Thickness ratio in galvanic displacement: tin from Sn(II) on copper

A metal M dissolves as M(m+), and its electrons reduce N(n+) to a deposit of N. Electron balance fixes the ratio of the two dense thicknesses:

h_N/h_M = m V_N/(n V_M).

For copper leaving as Cu(I) and tin arriving as Sn(II), m = 1 and n = 2, so h_Sn/h_Cu = V_Sn/(2 V_Cu).

1. Symbols and conventions

ν_M: net amount of M dissolved, in mol, counted positive.
ν_N: net amount of N deposited, in mol, counted positive.
A: projected area of the treated face, the same for both metals and constant in time.
Γ_M = ν_M/A and Γ_N = ν_N/A: amounts per area.
V_M, V_N: molar volumes of the pure, pore-free solids at one fixed temperature and pressure.
M_M, M_N: molar masses.
F = N_A e: Faraday constant, with e > 0.
m, n: oxidation states of the dissolved species, both positive integers.

The equivalent dense thickness h_M is the depth of a uniform pore-free slab of M with area A that contains ν_M. The thickness h_N is defined in the same way for ν_N. Both are measures of amount. Roughness, pores or a reaction between deposit and substrate change the real profile but leave h_M and h_N as defined.

2. Premises

P1. The metal piece has no external electrical connection, and the solution carries no free electrons.
P2. Two half-reactions transfer electrons at the metal surface: M to M(m+), and N(n+) to N. There is no other oxidation or reduction there.
P3. All N that is reduced stays on the treated face, and all M that dissolves comes from that face.
P4. The net charge of the metal piece is the same at the two instants between which the amounts are counted.
P5. The bath drives the exchange in the stated direction, so ν_M > 0 and ν_N > 0.

For the copper–tin case, P5 is a premise about the composition of the bath, including any ligands. The balance below determines how much is exchanged for a given loss of copper. It does not determine whether the exchange starts.

3. Half-reactions

Oxidation: M → M(m+) + m e⁻.
Reduction: N(n+) + n e⁻ → N.

Multiply the first by n and the second by m. Each then involves mn electrons, which cancel in the sum:

n M + m N(n+) → n M(m+) + m N. (1)

The charge on the left is m·n and on the right n·m, so (1) is balanced in charge as well as in atoms. For the present pair it reads

2 Cu + Sn(II) → 2 Cu(I) + Sn.

Ligands do not alter the electron count. If a ligand binds Cu(I) or Sn(II) and remains in solution with its own electrons, it adds neither electrons nor nuclei to the metal. The integers m and n therefore remain the oxidation states, even when the charge of the whole complex differs from them.

4. Electron balance of the metal piece

Let X be the number of electrons in the piece minus the sum of its nuclear charges in units of e. The charge of the piece is Q = −eX.

One dissolving M atom takes its nucleus away and leaves m of its electrons behind. This raises X by m. One arriving N(n+) ion brings a nucleus and n fewer electrons than a neutral atom has. This lowers X by n. By P1 and P2 no other event changes X.

Sum over all atoms and use N_A for the number per mole:

ΔX = N_A (m ν_M − n ν_N).

Multiply by −e:

ΔQ = F (n ν_N − m ν_M). (2)

By P4, ΔQ = 0. Since F is not zero,

n ν_N = m ν_M. (3)

Division by nA gives

Γ_N = (m/n) Γ_M. (4)

The ratio m/n is inverted relative to a naive reading of the charges: a higher charge on the arriving ion means fewer deposited atoms per dissolved atom. Two Cu atoms must dissolve as Cu(I) to supply the two electrons for one Sn atom.

5. From amounts to thicknesses

The solid volume of M removed is ν_M V_M. A uniform slab of area A and depth h_M has volume A h_M. Equating the two gives

h_M = Γ_M V_M. (5)

The same step for the deposit gives

h_N = Γ_N V_N. (6)

Divide (6) by (5), which is allowed because P5 makes h_M positive, and insert (4):

r ≡ h_N/h_M = (Γ_N/Γ_M)(V_N/V_M) = m V_N/(n V_M). (7)

An equivalent form is

n h_N/V_N = m h_M/V_M. (8)

Each side of (8) is the amount of electrons exchanged per area. The quantity V/z, with z the oxidation state, is the solid volume per mole of electrons. Thus r is the ratio of these two volumes, (V_N/n)/(V_M/m).

6. The time course drops out

Define positive currents I_M = mF dν_M/dt and I_N = nF dν_N/dt. Differentiating (2) gives

dQ/dt = I_N − I_M.

If Q is constant throughout, both currents equal one function I(t). With ν_M = ν_N = 0 at t = 0,

h_M(t) = [V_M/(mFA)] ∫₀ᵗ I(t′) dt′,
h_N(t) = [V_N/(nFA)] ∫₀ᵗ I(t′) dt′.

The integral is common to both lines and cancels in their ratio. Equation (7) then holds at every t > 0 at which the integral is positive.

As a model of a reaction that slows down, take I(t) = I₀ exp(−t/τ). Then

h_M(t) = V_M I₀ τ [1 − exp(−t/τ)]/(mFA),
h_N(t) = r h_M(t).

The parameters I₀ and τ set both thicknesses but leave their ratio unchanged.

If Q varies during the process and returns to its initial value, the currents can differ at intermediate times. Their time integrals are still equal, and (7) holds between the two end points.

7. Mean ratio and local ratio

Electrons can move sideways through the metal, so (3) is a balance for the whole piece. It does not require equal currents at each point.

Consider a model face on which dissolution occupies a fixed area fraction θ and deposition the remaining fraction 1 − θ, with 0 < θ < 1. Let each process be uniform on its own part. The local depth of attack is

d_M = h_M/θ,

and the local dense deposit thickness is

d_N = h_N/(1 − θ).

Their ratio is

d_N/d_M = r θ/(1 − θ). (9)

It equals r at θ = 1/2 and tends to zero as θ → 0: a small dissolving area gives deep pits beside a thin deposit. The area averages are θ d_M = h_M and (1 − θ) d_N = h_N, and their ratio is r for every θ. A comparison with (7) therefore needs both thicknesses averaged over the same area A.

8. Position of the surface

Now let the substrate recede uniformly by h_M, and let the deposit cover the recessed surface uniformly with void fraction p, where 0 ≤ p < 1. The solid fraction is 1 − p, so the geometric deposit thickness is h_N/(1 − p). Relative to the original surface, the outer surface moves outward by

Δz = h_N/(1 − p) − h_M = h_M [r/(1 − p) − 1]. (10)

For a dense deposit, p = 0, and the surface advances if r > 1 and recedes if r < 1. For r < 1, the deposit just refills the recess when p = 1 − r. For r > 1, Δz is positive at every allowed p, since 1/(1 − p) ≥ 1.

If h_M and Δz are known, solving (10) for the void fraction gives

p = 1 − r h_M/(h_M + Δz). (11)

9. Change of mass

Each area A loses mass ν_M M_M and gains ν_N M_N. With (4), the mass change per area is

Δw/A = Γ_M (m M_N/n − M_M). (12)

The mass rises if M_N/n > M_M/m. The dense surface advances if V_N/n > V_M/m. These are different conditions, so a piece can become lighter while its surface moves outward. This requires

M_N/n < M_M/m and V_N/n > V_M/m.

All four quantities are positive. Dividing the smaller mass by the larger volume gives M_N/V_N < M_M/V_M: the deposit must have a lower density than the substrate.

10. What changes when a premise is relaxed

Mixed oxidation states. Let a fraction y of the copper leave the surface as Cu(II) and the rest as Cu(I). The mean number of electrons released per copper atom is

m̄ = 2y + (1 − y) = 1 + y.

This m̄ replaces m in (3) and (7). Oxidation of Cu(I) by a dissolved species later, away from the metal, transfers no electron to the piece and leaves m̄ unchanged.

A second reduction. Let another reaction consume Γ_x moles of electrons per area. Define the deposition efficiency

η = nΓ_N/(nΓ_N + Γ_x).

With ΔQ = 0, the total consumption nΓ_N + Γ_x equals m̄Γ_M. Hence nΓ_N = η m̄ Γ_M and

h_N/h_M = η m̄ V_N/(n V_M). (13)

For copper, (13) returns the value for pure Cu(I) whenever η(1 + y) = 1. A thickness ratio equal to (7) is therefore no proof that P2 holds: Cu(II) formation and a second reduction can compensate each other.

The plot below shows the copper–tin thickness ratio from (13), divided by its value r for pure Cu(I) from (7), against the Cu(II) fraction y at three fixed deposition efficiencies η. Each line meets the level of (7) at a different composition: y = 0 for η = 1, y = 1/3 for η = 3/4 and y = 1 for η = 1/2.

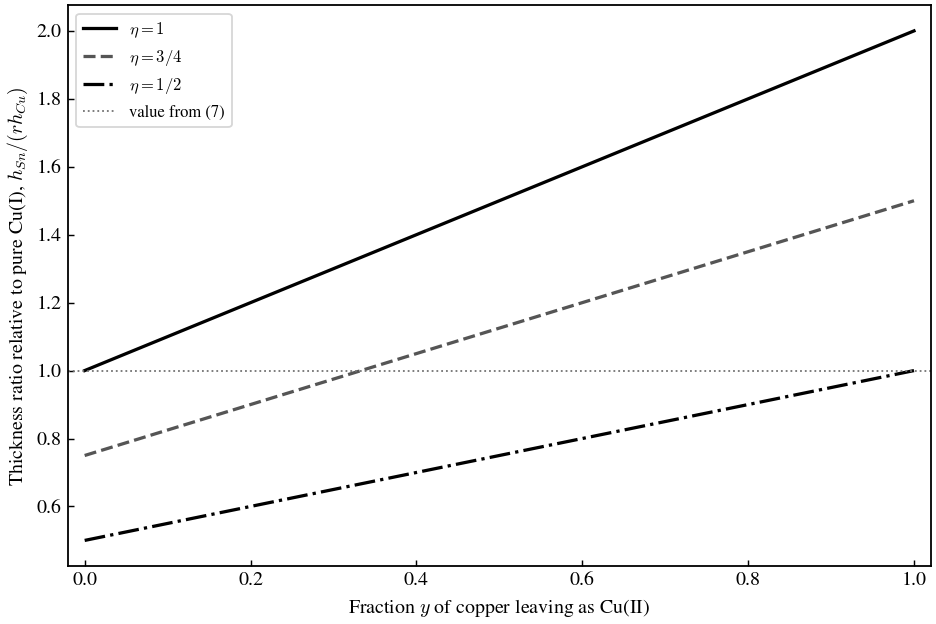

Stored charge. Keep P2 but let the surface charge density of the metal change by Δσ = ΔQ/A. Equation (2) gives nΓ_N = mΓ_M + Δσ/F, and so

h_N/h_M = r [1 + Δσ/(mFΓ_M)]. (14)

For fixed Δσ, the correction falls as 1/Γ_M. It tends to zero as the exchanged amount grows.

11. Numerical illustration: tin on copper

A copper face of area 10 cm² is treated in a Sn(II) bath. Analysis of the bath gives 0.45 mg of dissolved copper, a made-up reading. Premises P1–P5 hold with m = 1 and n = 2. The atomic masses are 63.546 amu for Cu and 118.71 amu for Sn. The molar volumes are assumed model parameters: V_Cu = 7 cm³/mol and V_Sn = 16 cm³/mol.

Step 1, copper. The dissolved amount is ν_Cu = 7.08 × 10⁻⁶ mol. Equation (5) gives h_Cu = 49.6 nm.

Step 2, ratio. Equation (7) gives

r = V_Sn/(2 V_Cu) = 1.14.

Step 3, tin. The deposited amount is ν_Sn = ν_Cu/2 = 3.54 × 10⁻⁶ mol, and the equivalent dense thickness is

h_Sn = r h_Cu = 56.7 nm.

Step 4, surface. For a uniform dense deposit, (10) gives an outward shift of 7.08 nm.

Step 5, mass. The deposited tin weighs 0.420 mg. The piece therefore becomes lighter by 0.0297 mg, although its surface advances in the model.

Step 6, stored charge. The exchanged charge per area is mFΓ_Cu = 0.0683 C/cm². For an assumed change Δσ = 0.1 C/m², (14) changes the ratio by the relative amount 1.46 × 10⁻⁴.

The amounts, the exchanged charge and the mass change follow from the reading, the area, the atomic masses and the premises. The thicknesses, their ratio and the surface shift also depend on the assumed molar volumes and are results of the model. Within it, each nanometre of copper removed is replaced by 1.14 nm of dense tin.